## Recovering the density and radius of a jellium wire from a preconditioned residual

**Question**

I model a gold nanowire as an infinitely long jellium cylinder: uniform electron density $n$ for $r<a$, vacuum outside. The SCF uses the local Thomas-Fermi preconditioner. I fed it the density residual $R=g\,r\cos\theta$ inside the wire and $R=0$ outside, the same at every height along the axis. I have the output $\delta\rho$ at two radii inside the wire, as the gain $G=\delta\rho/R$. The numbers are made up for this exercise and rounded like a printed log:

| $r$ (Å) | $G$ | standard uncertainty |
|---|---|---|
| 3 | 0.0152 | 0.0001 |
| 4 | 0.0554 | 0.0003 |

The two errors are independent. Can I get both $n$ and $a$ from this, and how uncertain are they?

**Answer**

Yes. The ratio of the gains fixes $n$ without reference to $a$, and either gain then fixes $a$.

**The equation behind the step**

I use Hartree atomic units until numbers enter. Densities count electrons, $R=\rho_{\rm out}-\rho_{\rm in}$, and $\phi$ is the Hartree potential energy produced by $\delta\rho$. With the Coulomb kernel $v$ alone, linearising the self-consistency condition gives

$$(1-\chi_0 v)\,\delta\rho=R .$$

The local Thomas-Fermi response is $\chi_0=-D(\mathbf r)\,\delta(\mathbf r-\mathbf r')$ with $D=k_F/\pi^2$ and $k_F=(3\pi^2n)^{1/3}$. Since $\phi=v\,\delta\rho$,

$$\delta\rho=R-D\phi,\qquad(-\nabla^2+4\pi D)\,\phi=4\pi R .$$

For constant $n$, a Fourier component of wavenumber $q$ is multiplied by $q^2/(q^2+k^2)$, where $k^2=4\pi D=4k_F/\pi$. This is Kerker's factor. In vacuum $D=0$, so $\delta\rho=R$ there.

**Solving it for the wire**

Write $\phi=f(r)\cos\theta$. Inside the wire,

$$f''+\frac{f'}{r}-\frac{f}{r^2}-k^2f=-4\pi g\,r .$$

The solution regular on the axis is $f=4\pi g\,r/k^2+A\,I_1(kr)$. The decaying vacuum solution is $f=B/r$. The source and $D\phi$ are finite at the surface, so $f$ and $f'$ are continuous, which requires $a f'(a)+f(a)=0$. With $yI_1'(y)+I_1(y)=yI_0(y)$ this gives

$$A=-\frac{8\pi g}{k^3I_0(ka)} .$$

In $\delta\rho=R-k^2\phi/4\pi$ the linear terms cancel, leaving

$$G(r)=\frac{2\,I_1(kr)}{kr\,I_0(ka)} .$$

**Inverting the data**

Dividing the two gains removes $a$:

$$\frac{I_1(kr_2)}{I_1(kr_1)}=\frac{r_2G_2}{r_1G_1} .$$

This has one root. The power series of $I_1(y)$ has positive coefficients, so $d\ln I_1/d\ln y$ is a weighted mean of its exponents, and the derivative of that mean with respect to $\ln y$ is their variance, which is positive. The left side therefore rises steadily with $k$, from $r_2/r_1$ to infinity, and your data have $G_2>G_1$. The root is $k=$ 1.702 Å⁻¹.

The first gain now gives

$$I_0(ka)=\frac{2I_1(kr_1)}{kr_1G_1},$$

so $ka=$ 8.51 and $a=$ 5.00 Å. Both sampling points lie inside this radius, as they must.

Restoring the Bohr radius $a_0$, $k_F=\pi a_0k^2/4$ and

$$n=\frac{k_F^3}{3\pi^2}=\frac{\pi a_0^3k^6}{192},$$

which is 59.0 nm⁻³.

The two curves cross once, at the inferred density and radius, while either curve alone leaves a whole range of pairs open. Each shows the radius $a$ that reproduces one gain as the density $n$ is varied, with $G_1=$ 0.0152 at $r_1=$ 3 Å and $G_2=$ 0.0554 at $r_2=$ 4 Å held fixed.

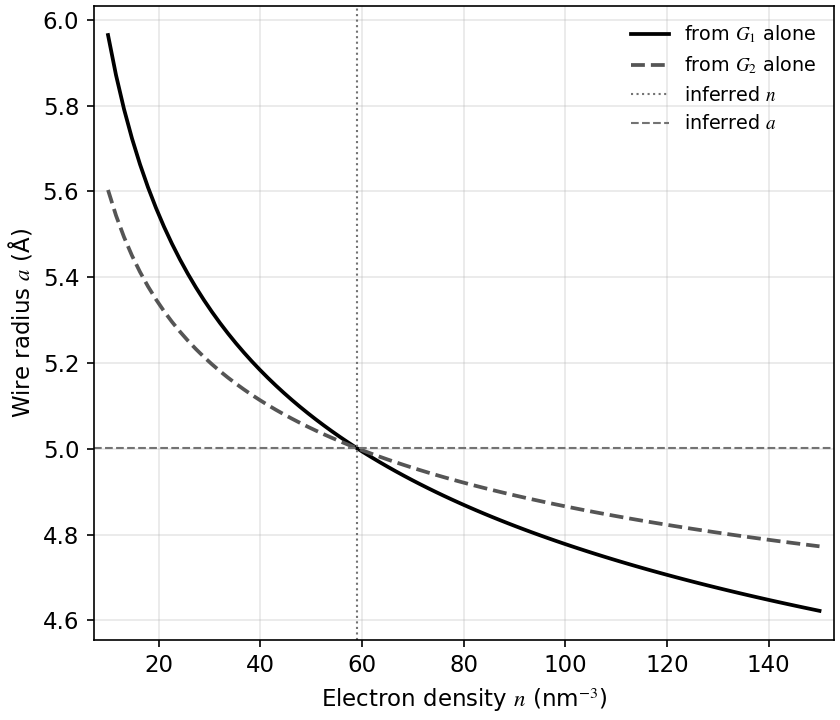

**Carrying the errors through**

Define

$$\lambda_j=\frac{kr_j\,I_2(kr_j)}{I_1(kr_j)},\qquad M=\frac{ka\,I_1(ka)}{I_0(ka)},\qquad \Delta=\lambda_2-\lambda_1 .$$

Differentiating $\ln G$ gives

$$d\ln G_j=\lambda_j\,d\ln k-M\,(d\ln k+d\ln a).$$

Solving the pair,

$$d\ln k=\frac{d\ln G_2-d\ln G_1}{\Delta},$$

$$d\ln a=\frac{(M-\lambda_2)\,d\ln G_1-(M-\lambda_1)\,d\ln G_2}{M\Delta} .$$

Here $\lambda_1=$ 3.70, $\lambda_2=$ 5.37 and $M=$ 8.00. Let $e_j=u_j/G_j$ be the relative uncertainties of the gains. To first order, independent errors add in quadrature:

$$\frac{u_n}{n}=6\,\frac{u_k}{k}=\frac{6}{\Delta}\sqrt{e_1^2+e_2^2},$$

$$\frac{u_a}{a}=\frac{\sqrt{(M-\lambda_2)^2e_1^2+(M-\lambda_1)^2e_2^2}}{M\Delta} .$$

The factor 6 comes from $n\propto k^6$.

| inferred quantity | value | standard uncertainty |
|---|---|---|
| $k$ (Å⁻¹) | 1.702 | 0.009 |
| $n$ (nm⁻³) | 59.0 | 1.8 |
| $a$ (Å) | 5.00 | 0.01 |

**If you need electrons per length**

Don't combine the last two rows as if they were independent: both come from the same gains. For $N=\pi a^2n$,

$$d\ln N=\frac{(4+2\lambda_1/M)\,d\ln G_2-(4+2\lambda_2/M)\,d\ln G_1}{\Delta} .$$

This gives $N=$ 46.3 nm⁻¹ with standard uncertainty 1.2 nm⁻¹. Its relative uncertainty, 2.6 %, is below the 3.1 % of $n$, because errors in $a$ and $n$ partly compensate.

These are parameters of your sharp-edged jellium model, inferred from invented data; they are not measured properties of gold.